# Film LAPW: vacuum basis and matching

**Conventions.** Hartree atomic units, $\hbar=m_e=1$. A film, periodic in the lateral coordinate $\boldsymbol\rho$, occupies $|z|<D/2$ and contains all muffin-tin spheres. Between the spheres a linearised augmented plane wave (LAPW) is

$$\phi_{\mathbf g n}=e^{i\mathbf K\cdot\boldsymbol\rho}\,e^{iG_nz},\qquad \mathbf K=\mathbf k_\parallel+\mathbf g,\qquad G_n=\frac{2\pi n}{\tilde D}.$$

Here $\mathbf k_\parallel$ is the Bloch vector, $\mathbf g$ a two-dimensional reciprocal lattice vector, $n$ an integer, and $\tilde D$ a length examined in Problem 3. Lateral integrals are averages over the surface cell, so the factors $e^{i\mathbf K\cdot\boldsymbol\rho}$ with different $\mathbf g$ are orthonormal.

The two vacuum regions carry the label $\sigma=\pm1$, with $z=\sigma(D/2+s)$ and $s\ge0$. A prime means $d/ds$, the outward derivative; in the upper vacuum it equals $d/dz$. A subscript 0 means the value at $s=0$.

**Premises.** In each vacuum the potential $V$ is real, continuous, independent of $\boldsymbol\rho$, and tends to a constant $V_\infty$. Each $\mathbf K$ is then a separate channel, with

$$\hat h=-\frac12\frac{d^2}{ds^2}+U(s),\qquad U=V+\frac{K^2}{2}.$$

Fix an energy parameter $E_v<V_\infty+K^2/2$. The vacuum function $u$ is the real, exponentially decaying solution of

$$(\hat h-E_v)u=0,\qquad \int_0^\infty u^2\,ds=1, \tag{1}$$

with its sign chosen so that it is smooth in $E_v$. Its energy derivative, taken with the normalisation maintained, is $\dot u=\partial u/\partial E_v$, and $N=\int_0^\infty\dot u^2\,ds$. The labels $\mathbf K$ and $\sigma$ on $u$, $\dot u$ and $N$ are suppressed.

## Problem 1. The Wronskian

Find the equation obeyed by $\dot u$, show that $\dot u$ is orthogonal to $u$, and evaluate $W=u\dot u'-\dot uu'$ at the film boundary.

**Solution.** Differentiate both parts of (1) with respect to $E_v$:

$$(\hat h-E_v)\dot u=u,\qquad \int_0^\infty u\dot u\,ds=0. \tag{2}$$

Thus $u''=2(U-E_v)u$ and $\dot u''=2(U-E_v)\dot u-2u$. The potential cancels in

$$W'=u\dot u''-\dot uu''=-2u^2.$$

Integrate from 0 to $\infty$. Decay gives $W(\infty)=0$, and the normalisation gives $0-W_0=-2$:

$$\boxed{W_0=u_0\dot u_0'-\dot u_0u_0'=2.} \tag{3}$$

The value is independent of $V$, $K$ and $E_v$. Written with $d/dz$, it is $+2$ at $z=D/2$ and $-2$ at $z=-D/2$.

## Problem 2. Matching

Continue $\phi_{\mathbf gn}$ into the vacuum as $e^{i\mathbf K\cdot\boldsymbol\rho}f(s)$ with $f=Au+B\dot u$. Determine $A$ and $B$ so that value and slope are continuous.

**Solution.** For prescribed boundary data $f_0$ and $f_0'$,

$$\begin{pmatrix}u_0&\dot u_0\\u_0'&\dot u_0'\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=\begin{pmatrix}f_0\\f_0'\end{pmatrix}.$$

The determinant is $W_0=2$, so

$$A=\tfrac12\left(f_0\dot u_0'-f_0'\dot u_0\right),\qquad B=\tfrac12\left(f_0'u_0-f_0u_0'\right). \tag{4}$$

In the outward coordinate the plane wave is $e^{i\sigma G_n(D/2+s)}$. Hence $f_0=e^{i\sigma G_nD/2}$ and $f_0'=i\sigma G_nf_0$, and

$$\boxed{\begin{aligned}A_n&=\tfrac12e^{i\sigma G_nD/2}\left(\dot u_0'-i\sigma G_n\dot u_0\right),\\B_n&=\tfrac12e^{i\sigma G_nD/2}\left(i\sigma G_nu_0-u_0'\right).\end{aligned}} \tag{5}$$

By (3) the matching has a unique solution at every allowed $E_v$, including one at which $u_0=0$. One pair $u,\dot u$ serves all $n$ of a channel. Since (4) is linear, a sum of basis functions has the tail that (4) assigns to its total value and slope.

## Problem 3. Why $\tilde D>D$

Let both vacua be flat and equal, so that a bound state has tails proportional to $e^{-qs}$, $q>0$, in a given channel. Consider finite sums $F(z)=\sum_nb_ne^{iG_nz}$.

(a) Show that for $\tilde D=D$ no such sum joins smoothly to non-zero tails.

(b) Show that for $\tilde D>D$ the values and slopes at the two faces can be prescribed independently.

**Solution.** (a) For $\tilde D=D$ the sum has period $D$, so $F$ and $dF/dz$ each take the same value at both faces. The tails require $dF/dz=-qF$ at $z=D/2$ and $dF/dz=+qF$ at $z=-D/2$. Together these force $F(\pm D/2)=0$.

(b) Put $\theta=G_1D/2=\pi D/\tilde D$, so that $0<\theta<\pi$. Split $F$ into even and odd parts. The four boundary data are equivalent to the value and slope of each part at $z=D/2$. For the even pair $1,\ \cos G_1z$ and the odd pair $\sin G_1z,\ \sin G_2z$ the value–slope determinants are

$$\begin{vmatrix}1&\cos\theta\\0&-G_1\sin\theta\end{vmatrix}=-G_1\sin\theta,\qquad \begin{vmatrix}\sin\theta&\sin2\theta\\G_1\cos\theta&2G_1\cos2\theta\end{vmatrix}=-2G_1\sin^3\theta.$$

Neither vanishes, so the waves with $|n|\le2$ already supply any four boundary data. Both determinants go to zero as $\tilde D\to D$. From here on $\tilde D>D$.

## Problem 4. Vacuum matrix elements

For two tails $f_j=A_ju+B_j\dot u$ in the same channel and the same vacuum, evaluate the overlap and the Hamiltonian in gradient form,

$$S_{12}=\int_0^\infty f_1^*f_2\,ds,\qquad H_{12}=\int_0^\infty\left(\tfrac12f_1'^*f_2'+Uf_1^*f_2\right)ds.$$

Check that the resulting expression is Hermitian.

**Solution.** Normalisation and orthogonality give

$$S_{12}=A_1^*A_2+B_1^*B_2N. \tag{6}$$

Integration by parts turns $H_{12}$ into $\int_0^\infty f_1^*\hat hf_2\,ds-\tfrac12(f_1^*f_2')_0$. By (1) and (2), $\hat hf_2=E_vf_2+B_2u$. Therefore

$$H_{12}=E_vS_{12}+A_1^*B_2-\tfrac12(f_1^*f_2')_0. \tag{7}$$

Expanding the tails gives $(f_1^*f_2'-f_1'^*f_2)_0=(A_1^*B_2-B_1^*A_2)W_0$, so

$$H_{12}-H_{21}^*=(A_1^*B_2-B_1^*A_2)\left(1-\tfrac12W_0\right)=0.$$

Hermiticity of (7) is thus equivalent to (3). The vacuum enters the eigenvalue problem through $E_v$, $N$ and the four boundary values of $u$ and $\dot u$.

## Problem 5. Flat potential

Take $V=V_\infty$ throughout the vacuum. Find $u$, $\dot u$, $N$, the matching coefficients and the matched tail.

**Solution.** Equation (1) gives

$$u=\sqrt{2\kappa}\,e^{-\kappa s},\qquad \kappa=\sqrt{2(V_\infty-E_v)+K^2}.$$

Since $\partial\kappa/\partial E_v=-1/\kappa$,

$$\dot u=-\frac1\kappa\frac{\partial u}{\partial\kappa}=\frac1\kappa\left(s-\frac1{2\kappa}\right)u.$$

Use $\int_0^\infty s^me^{-2\kappa s}ds=m!/(2\kappa)^{m+1}$. The density $u^2$ has mean position $1/(2\kappa)$, which confirms the orthogonality in (2), and variance $1/(4\kappa^2)$. The norm $N$ is this variance divided by $\kappa^2$:

$$\boxed{N=\frac1{4\kappa^4}.} \tag{8}$$

The boundary values are

$$u_0=\sqrt{2\kappa},\qquad u_0'=-\kappa u_0,\qquad \dot u_0=-\frac{u_0}{2\kappa^2},\qquad \dot u_0'=\frac{3u_0}{2\kappa}. \tag{9}$$

They give $W_0=u_0^2/\kappa=2$, as (3) requires. Insert them in (5):

$$A_n=e^{i\sigma G_nD/2}\,\frac{3\kappa+i\sigma G_n}{(2\kappa)^{3/2}},\qquad B_n=e^{i\sigma G_nD/2}\sqrt{\frac\kappa2}\,(\kappa+i\sigma G_n). \tag{10}$$

The pair $u,\dot u$ spans the same space as $e^{-\kappa s}$ and $se^{-\kappa s}$. The tail with given boundary data is therefore

$$f=\left[f_0+(\kappa f_0+f_0')s\right]e^{-\kappa s}. \tag{11}$$

Check of (8): for a plane wave, $|f|^2=[(1+\kappa s)^2+G_n^2s^2]e^{-2\kappa s}$, whose integral is $(5\kappa^2+G_n^2)/(4\kappa^3)$. Equation (6) gives the same:

$$|A_n|^2+|B_n|^2N=\frac{9\kappa^2+G_n^2}{8\kappa^3}+\frac{\kappa^2+G_n^2}{8\kappa^3}=\frac{5\kappa^2+G_n^2}{4\kappa^3}.$$

## Problem 6. Error of the tail

In the flat vacuum a state of energy $E=E_v+\delta<V_\infty+K^2/2$ has the tail $e^{-qs}$, with $q=\sqrt{\kappa^2-2\delta}$. Compare it with the basis tail of the same value and slope.

**Solution.** Define the mismatch

$$t=1-\frac q\kappa=\frac{2\delta}{\kappa(\kappa+q)},$$

which is $\delta/\kappa^2$ to first order in $\delta$. With $f_0=1$ and $f_0'=-q$, equation (11) gives $f=(1+\kappa ts)e^{-\kappa s}$. The ratio of the two tails is

$$r=\frac{f}{e^{-qs}}=(1+y)e^{-y},\qquad y=(\kappa-q)s. \tag{12}$$

From $dr/dy=-ye^{-y}$ it follows that $r\le1$ and $r=1-y^2/2+O(y^3)$. At fixed $s$ the error is of second order in $\delta$. At fixed $\delta\ne0$ it grows with distance:

- for $E>E_v$, $r$ falls monotonically to zero;
- for $E<E_v$, the basis tail has a spurious node at $s=1/(q-\kappa)$.

## Problem 7. Error of the energy

A normalised eigenfunction of energy $E$ has tails $c_\sigma e^{-qs}$ in one channel of two equal flat vacua. Its total vacuum weight is $w=\sum_\sigma|c_\sigma|^2/(2q)$. Keep the function inside the film and replace each tail by $c_\sigma f$, with $f$ from Problem 6. Find the shift $\Delta E$ of the Rayleigh quotient. Repeat with $f=e^{-\kappa s}$, that is, with $u$ alone, matched in value.

**Solution.** Use the gradient form of the kinetic energy, which admits continuous functions with a kink. Since $U-E=q^2/2$, each vacuum contributes $|c_\sigma|^2Q$ to the expectation value of $H-E$, where

$$Q=\frac12\int_0^\infty\left(f'^2+q^2f^2\right)ds=\frac q2+\frac12\int_0^\infty(f'+qf)^2ds.$$

The second form uses $\int_0^\infty2ff'\,ds=-1$ for a real decaying $f$ with $f_0=1$.

For the eigenfunction $Q=q/2$, and the film and vacuum contributions add to zero. The replacement leaves the film contribution and the film weight $1-w$ unchanged. Hence

$$\Delta E=\frac{2qw\,(Q-q/2)}{1-w+2qw\int_0^\infty f^2ds}.$$

For the linearised tail, $f'+qf=-\kappa^2t^2s\,e^{-\kappa s}$, so

$$Q-\frac q2=\frac{\kappa t^4}{8},\qquad 2q\int_0^\infty f^2ds=(1-t)\left(1+t+\frac{t^2}{2}\right)=1-\frac{t^2(1+t)}{2}.$$

The shift is

$$\boxed{\Delta E=\frac{wq\kappa\,t^4}{4\left[1-\tfrac12wt^2(1+t)\right]}.} \tag{13}$$

For $u$ alone, $f'+qf=-\kappa t\,e^{-\kappa s}$. Then $Q-q/2=\kappa t^2/4$ and $2q\int_0^\infty f^2ds=1-t$, which give

$$\Delta E_u=\frac{wq\kappa\,t^2}{2(1-wt)}. \tag{14}$$

To leading order in $\delta$, $\Delta E=w\delta^4/(4\kappa^6)$ and $\Delta E_u=w\delta^2/(2\kappa^2)$. Including $\dot u$ raises the energy error from second to fourth order.

## Problem 8. Tail of a surface state in a model of Cu(111)

Model a Cu(111) film by a hexagonal surface lattice and flat vacua. The following parameters are assumed, and all results are the model's:

- work function $\Phi=V_\infty-E_F$ of 5.0 eV, with $E_F$ the Fermi energy;
- a surface state at $\mathbf k_\parallel=0$, lying 0.4 eV below $E_F$;
- total vacuum weight $w$ = 0.1, all in the channel $\mathbf g=0$;
- in-plane nearest-neighbour distance $a$ = 2.5 Å.

Choose $D$ = 20 Å, $\tilde D$ = 24 Å, and $E_v$ at 2.0 eV below $E_F$.

(a) Construct the vacuum basis for $\mathbf g=0$ in the upper vacuum.

(b) Find the decay length of the state. How fast would an admixture with the shortest $\mathbf g\ne0$ fade relative to it?

(c) How far out does the basis reproduce the tail?

(d) Find the energy shift with and without $\dot u$.

**Solution.** (a) Here $V_\infty-E_v$ = 7 eV. Equations (8) and (9) give, in atomic units:

| $\kappa$ | $u_0$ | $u_0'$ | $\dot u_0$ | $\dot u_0'$ | $N$ |
|---|---|---|---|---|---|
| 0.7173 | 1.198 | −0.8591 | −1.164 | 2.505 | 0.9445 |

The wave numbers are $G_n=nG_1$ with $G_1$ = 0.139 bohr⁻¹. The boundary phase is $n\theta$ with $\theta$ = 2.62 rad, below $\pi$ as Problem 3 requires. From (10), in atomic units,

- $A_ne^{-in\theta}$ = 1.25 + 0.0806 $in$,
- $B_ne^{-in\theta}$ = 0.430 + 0.0830 $in$.

The coefficients of the lower vacuum are the complex conjugates of $A_n$ and $B_n$.

(b) The state lies 5.40 eV below the vacuum level. Thus $q$ = 0.630 bohr⁻¹ = 1.19 Å⁻¹, and the amplitude decays over $1/q$ = 0.840 Å.

The shortest non-zero reciprocal vector of the hexagonal lattice has length $g=4\pi/(\sqrt3\,a)$ = 2.90 Å⁻¹. At the same energy its channel decays with $q_g=\sqrt{q^2+g^2}$ = 3.14 Å⁻¹. Its amplitude relative to the $\mathbf g=0$ tail is multiplied by $e^{-(q_g-q)s}$, which is 0.0204 at $s$ = 2 Å.

(c) The energy offset is $\delta$ = 1.60 eV, giving $t$ = 0.122 and $\kappa-q$ = 0.165 Å⁻¹. Since $E>E_v$, the basis tail has no node and lies below the tail of the state. From (12):

| $s$ (Å) | $e^{-qs}$ | amplitude ratio $r$ | density ratio $r^2$ |
|---|---|---|---|
| 2 | 0.0925 | 0.956 | 0.914 |
| 5 | 0.00260 | 0.800 | 0.640 |
| 10 | 6.76 × 10⁻⁶ | 0.509 | 0.259 |

The ratio $r$ drops to 0.9 at $y$ = 0.532, that is, at $s$ = 3.22 Å.

(d) Equations (13) and (14) give $\Delta E$ = 0.0675 meV and $\Delta E_u$ = 9.22 meV. Including $\dot u$ reduces the shift by a factor of 137.

The integrand that determines $\Delta E$ is proportional to $s^2e^{-2\kappa s}$. It peaks at $s=1/\kappa$ = 0.738 Å, where $r=(1+t)e^{-t}$ = 0.993. The energy thus probes the region near the boundary: it is shifted by less than a tenth of a meV, while the amplitude at 10 Å is about half that of the state. Moving $E_v$ to the energy of the surface state makes $t=0$, so that $r=1$ at every distance and $\Delta E=0$.

The offset $\delta=E-E_v$ is varied in the figure by moving $E_v$, with the state held at 5.40 eV below the vacuum level and $w$ = 0.1. On logarithmic axes the shifts (13) and (14) approach straight lines at small $\delta$, of slope 4 with $\dot u$ and slope 2 without it, so the gain from $\dot u$ grows as $E_v$ nears the energy of the state. The vertical line marks the offset $\delta$ = 1.60 eV used above.

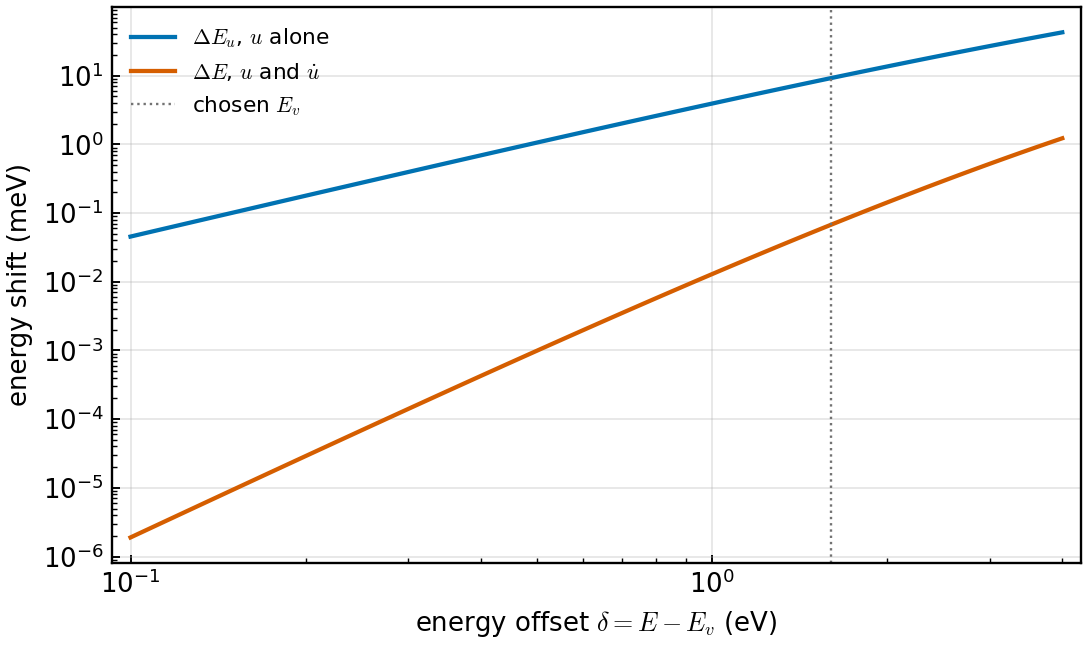

